# Square-root law for hydroxyl in a silica network

Steam enters a silica network by opening oxygen bridges:

$$\mathrm{H_2O(g)} + \mathrm{Si{-}O{-}Si} \rightleftharpoons 2\,\mathrm{SiOH}.$$

One water molecule makes two hydroxyls. The problems below show how this two becomes a square root in the pressure dependence, and which premises it needs.

**Conventions.** Concentrations are numbers per volume of oxide: $s=[\mathrm{SiOH}]$ for hydroxyl, $b$ for intact bridges, $b_0$ for the bridges of the dry network. The steam partial pressure is $p$, the standard pressure is $p^\circ=1$ atm, and $P=p/p^\circ$. The standard concentration of both network species is $b_0$. Energies are per molecule or per group, and $k$ is the Boltzmann constant. The network keeps its volume and its number of silicon atoms as it takes up water.

## Problem 1: Count the bridges

Each silicon atom has four corners. A corner holds either a bridging oxygen, shared with a neighbouring silicon, or a hydroxyl group. The silicon concentration is $n$. Find $b_0$, and find $b$ when the hydroxyl concentration is $s$.

### Solution

There are $4n$ corners per volume. A bridge occupies two of them and a hydroxyl occupies one, so

$$4n = 2b + s .$$

The dry network has $s=0$, which gives $b_0=2n$. For any hydroxyl content,

$$b=b_0-\frac{s}{2}.$$

Each absorbed water molecule removes one bridge and adds two hydroxyls, so the water held as hydroxyl has the concentration $s/2$.

It is convenient to count hydroxyls per original bridge, $x=s/b_0$. Then $b/b_0=1-x/2$, and $x$ runs from 0 (dry) to 2 (every bridge opened).

## Problem 2: From free energy to the law of mass action

The vapour is ideal. Hydroxyls and bridges form an ideal mixture, in which the two hydroxyls born from one bridge are distributed independently of each other. Their chemical potentials are

$$\mu_{\rm OH}=\mu_{\rm OH}^\circ+kT\ln\frac{s}{b_0},\qquad \mu_{\rm B}=\mu_{\rm B}^\circ+kT\ln\frac{b}{b_0}.$$

Find the equilibrium condition at fixed temperature and steam pressure, and show that it has a single solution.

### Solution

**The vapour.** At fixed temperature $d\mu_w=v\,dp$, where $v=kT/p$ is the volume per molecule of an ideal gas. Integration from $p^\circ$ to $p$ gives

$$\mu_w=\mu_w^\circ+kT\ln P .$$

**The function to minimise.** The oxide exchanges water with a reservoir of steam. At fixed volume and temperature, equilibrium minimises the free energy of the network minus $\mu_w$ times the number of absorbed molecules. Per volume this is

$$\Phi=s\mu_{\rm OH}^\circ+b\mu_{\rm B}^\circ+kT\left[s\left(\ln\frac{s}{b_0}-1\right)+b\left(\ln\frac{b}{b_0}-1\right)\right]-\frac{s}{2}\mu_w .$$

The derivatives of the network part with respect to $s$ and $b$ are the two chemical potentials stated above.

Define the standard free energy of the reaction,

$$\Delta g^\circ=2\mu_{\rm OH}^\circ-\mu_{\rm B}^\circ-\mu_w^\circ .$$

Insert $s=b_0x$ and $b=b_0(1-x/2)$, divide by $b_0kT$, and drop the constant $\mu_{\rm B}^\circ/kT$:

$$\varphi(x)=x(\ln x-1)+\left(1-\frac{x}{2}\right)\left[\ln\left(1-\frac{x}{2}\right)-1\right]+\frac{x}{2}\left(\frac{\Delta g^\circ}{kT}-\ln P\right).$$

**The minimum.** The first derivative is

$$\varphi'(x)=\ln x-\frac12\ln\left(1-\frac{x}{2}\right)+\frac12\left(\frac{\Delta g^\circ}{kT}-\ln P\right).$$

It rises from $-\infty$ at $x\to0$ to $+\infty$ at $x\to2$, because

$$\varphi''(x)=\frac1x+\frac{1}{4(1-x/2)}>0 .$$

Hence $\varphi'$ has a single zero, and this zero is the minimum. Setting $\varphi'=0$, doubling and exponentiating gives

$$\frac{x^2}{1-x/2}=KP,\qquad K=e^{-\Delta g^\circ/kT}.$$

In concentrations the same condition reads

$$\frac{s^2}{b\,p}=K_c,\qquad K_c=\frac{K\,b_0}{p^\circ}.$$

The constant $K$ is a pure number, while $K_c$ has the unit of concentration per pressure.

## Problem 3: The square-root law and its error

Write $q=KP$. Solve the equilibrium condition for $x$, obtain the law for dilute hydroxyl, and bound the error of that law.

### Solution

The condition is the quadratic $x^2+\tfrac{q}{2}x-q=0$. Its positive root is

$$x=-\frac q4+\sqrt{q+\frac{q^2}{16}} .$$

Divide by $\sqrt q$ and set $u=\sqrt q/4$:

$$\frac{x}{\sqrt q}=\sqrt{1+u^2}-u .$$

For $u>0$ the square root lies between $1$ and $1+u$. Therefore

$$1-\frac{\sqrt q}{4}<\frac{x}{\sqrt q}<1 .$$

As $q\to0$ both bounds meet at 1, so $x\to\sqrt q$. With $s=b_0x$ this is the square-root law:

$$[\mathrm{SiOH}]\simeq b_0\sqrt{K\,\frac{p}{p^\circ}}=\sqrt{K_c\,b_0\,p}\qquad(\sqrt{q}\ll1).$$

The law overestimates the hydroxyl content, because it ignores the bridges already consumed. The relative shortfall of the full solution is smaller than $\sqrt q/4$.

## Problem 4: What a fourfold pressure does

Find the local pressure exponent $d\ln s/d\ln p$ at constant temperature, for any hydroxyl content. Then bound the factor by which $s$ grows when $p$ is raised fourfold.

### Solution

Take the logarithm of the equilibrium condition:

$$2\ln x-\ln\left(1-\frac x2\right)=\ln K+\ln P .$$

Differentiate with respect to $\ln x$:

$$\frac{d\ln P}{d\ln x}=2+\frac{x}{2-x}=\frac{4-x}{2-x}.$$

The exponent is the reciprocal,

$$\frac{d\ln s}{d\ln p}=\frac{2-x}{4-x}.$$

It equals $1/2$ in the limit $x\to0$ and falls as $x$ grows, since its derivative with respect to $x$ is $-2/(4-x)^2$.

Integrating an exponent below $1/2$ over a fourfold pressure gives a factor below $4^{1/2}=2$. A lower bound follows from Problem 3. Let $q$ belong to the lower pressure, so that the higher pressure has $4q$. Then $x(4q)>2\sqrt q\,(1-\sqrt q/2)$ and $x(q)<\sqrt q$, and

$$2-\sqrt q<\frac{s(4p)}{s(p)}<2 .$$

For dilute hydroxyl, fourfold steam pressure doubles the hydroxyl content.

## Problem 5: Why independence matters

Change one premise. Suppose that the two hydroxyls made from a bridge stay together as a bound pair at that bridge, and that the bridges do not influence each other. Find the hydroxyl content and its pressure exponent.

### Solution

Each original bridge now has two states, closed or opened by one water molecule. Let $g_c$ and $g_o$ be the free energies of these states. In contact with steam, the statistical weight of the open state relative to the closed one is

$$z=e^{-(g_o-g_c-\mu_w)/kT}=K_2P,\qquad K_2=e^{-(g_o-g_c-\mu_w^\circ)/kT}.$$

The probability that a bridge is open is $z/(1+z)$. Each open bridge carries two hydroxyls, so

$$x=\frac{2z}{1+z},\qquad \frac{d\ln s}{d\ln p}=\frac{1}{1+z}.$$

For $z\to0$ the exponent is 1, and fourfold pressure gives fourfold hydroxyl.

The reaction equation is the same in both models. The difference lies in the number of independent objects that one water molecule creates. Two separately distributed hydroxyls contribute $2kT\ln s$ to the free energy balance, and one pair contributes $kT\ln s$. The square root therefore rests on the independence of the hydroxyls as well as on the stoichiometry.

## Problem 6: Water that arrives as dissolved molecules

Return to independent hydroxyls. Let steam first dissolve as intact molecules in the interstices of the network, with concentration $m$ and chemical potential $\mu_m=\mu_m^\circ+kT\ln(m/b_0)$. These molecules then react with bridges. Does the intermediate step change the square-root law? How do $s$ and $m$ compare?

### Solution

Equilibrium between vapour and dissolved molecules requires $\mu_m=\mu_w$, which gives a linear law:

$$m=b_0\,\sigma P,\qquad \sigma=e^{-(\mu_m^\circ-\mu_w^\circ)/kT}.$$

Equilibrium between dissolved molecules, bridges and hydroxyls requires $2\mu_{\rm OH}=\mu_{\rm B}+\mu_m$. Because $\mu_m=\mu_w$, this is the condition of Problem 2, and the hydroxyl content at a given steam pressure is unchanged. Dividing the two laws removes the pressure:

$$\frac{s^2}{b\,m}=\frac{K}{\sigma}.$$

This form holds locally, wherever the reaction is in equilibrium inside the oxide, even if $m$ varies with depth. For dilute hydroxyl it gives $s\propto\sqrt m$: at a depth where $m$ is a quarter of its surface value, $s$ is half of its surface value.

The water stored as hydroxyl is $s/2$. For dilute hydroxyl its ratio to the molecular water is

$$\frac{s/2}{m}=\frac{\sqrt K}{2\sigma\sqrt P}.$$

The ratio falls with pressure. If $K\ll\sigma$, it passes through 1 near $P^*=K/(4\sigma^2)$, where the hydroxyl is still dilute because $\sqrt{KP^*}=K/(2\sigma)\ll1$. A measurement of total water mixes a square-root term with a linear term.

## Problem 7: High-pressure steam oxidation

A model oxide is in equilibrium with pure steam at 10 atm and 900 °C. This describes the outer face of a growing film if that face equilibrates with the gas. The model has an assumed silicon concentration $n=$ 2.2 × 10²² cm⁻³ and an assumed reaction free energy $\Delta g^\circ=$ 1.3 eV at this temperature, for the standard states stated at the start.

Find the hydroxyl content, compare it with the content at a quarter of the pressure, and find the steam pressure that halves it.

### Solution

**Constants.** The zero of the Celsius scale lies at 273.15 K, so the temperature is 1173.15 K. Problem 1 gives $b_0=2n=$ 4.40 × 10²² cm⁻³. Problem 2 gives

- $K=e^{-\Delta g^\circ/kT}=$ 2.60 × 10⁻⁶
- $K_c=Kb_0/p^\circ=$ 1.14 × 10¹⁷ cm⁻³ atm⁻¹

**Is the hydroxyl dilute?** At the operating pressure $\sqrt q=\sqrt{KP}=$ 0.00510. By Problem 3 the square-root law is then too high by less than 0.128 % of its own value.

**Hydroxyl content.** The table compares the square-root law with the full solution of the quadratic, at the same temperature.

| Steam pressure (atm) | Square-root law (cm⁻³) | Full solution (cm⁻³) |
|---|---|---|
| 1 | 7.097 × 10¹⁹ | 7.094 × 10¹⁹ |
| 2.50 | 1.122 × 10²⁰ | 1.121 × 10²⁰ |
| 10 | 2.244 × 10²⁰ | 2.242 × 10²⁰ |

At the operating pressure the network holds 1.12 × 10²⁰ cm⁻³ water molecules in the form of hydroxyl, and 0.255 % of its bridges are open.

**Effect of pressure.** From the second row to the third, the pressure rises fourfold and the hydroxyl content rises by a factor of 1.9987. This lies within the bounds of Problem 4. From the first row to the third, a tenfold pressure raises the content by a factor of 3.160, close to $\sqrt{10}$.

**Halving the hydroxyl.** Solve the equilibrium condition for the pressure:

$$p=\frac{p^\circ}{K}\,\frac{x^2}{1-x/2}.$$

Replacing $x$ by $x/2$ gives 2.497 atm, slightly below a quarter of the operating pressure. In an ideal gas mixture the same steam partial pressure can be set by diluting the steam with an inert gas at an unchanged total pressure of 10 atm. The steam mole fraction is then 0.2497.

**A test of the premise.** Suppose that the bound-pair model of Problem 5 is fitted to the full solution at 2.50 atm. At 10 atm it predicts 4.47 × 10²⁰ cm⁻³, a rise by a factor of 3.98. Two oxides equilibrated at these two pressures and one temperature therefore distinguish the models: a doubling of hydroxyl points to independent groups, and a nearly fourfold rise points to bound pairs.

The steam pressure $p$ is varied in the figure, which shows the hydroxyl content of both models on logarithmic axes at 900 °C, with $n=$ 2.2 × 10²² cm⁻³ and $\Delta g^\circ=$ 1.3 eV held fixed. The curves cross at 2.50 atm, where the bound-pair model is fitted to the full solution for independent hydroxyls. The bound-pair curve is about twice as steep, so it lies below the other at lower pressures and above it at higher ones.

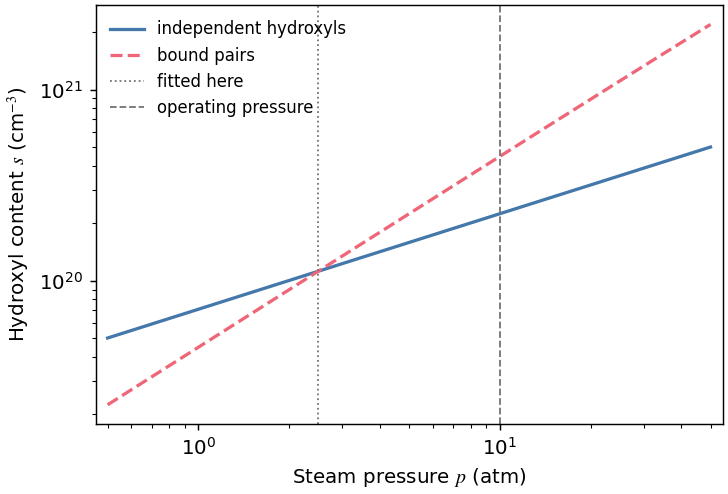

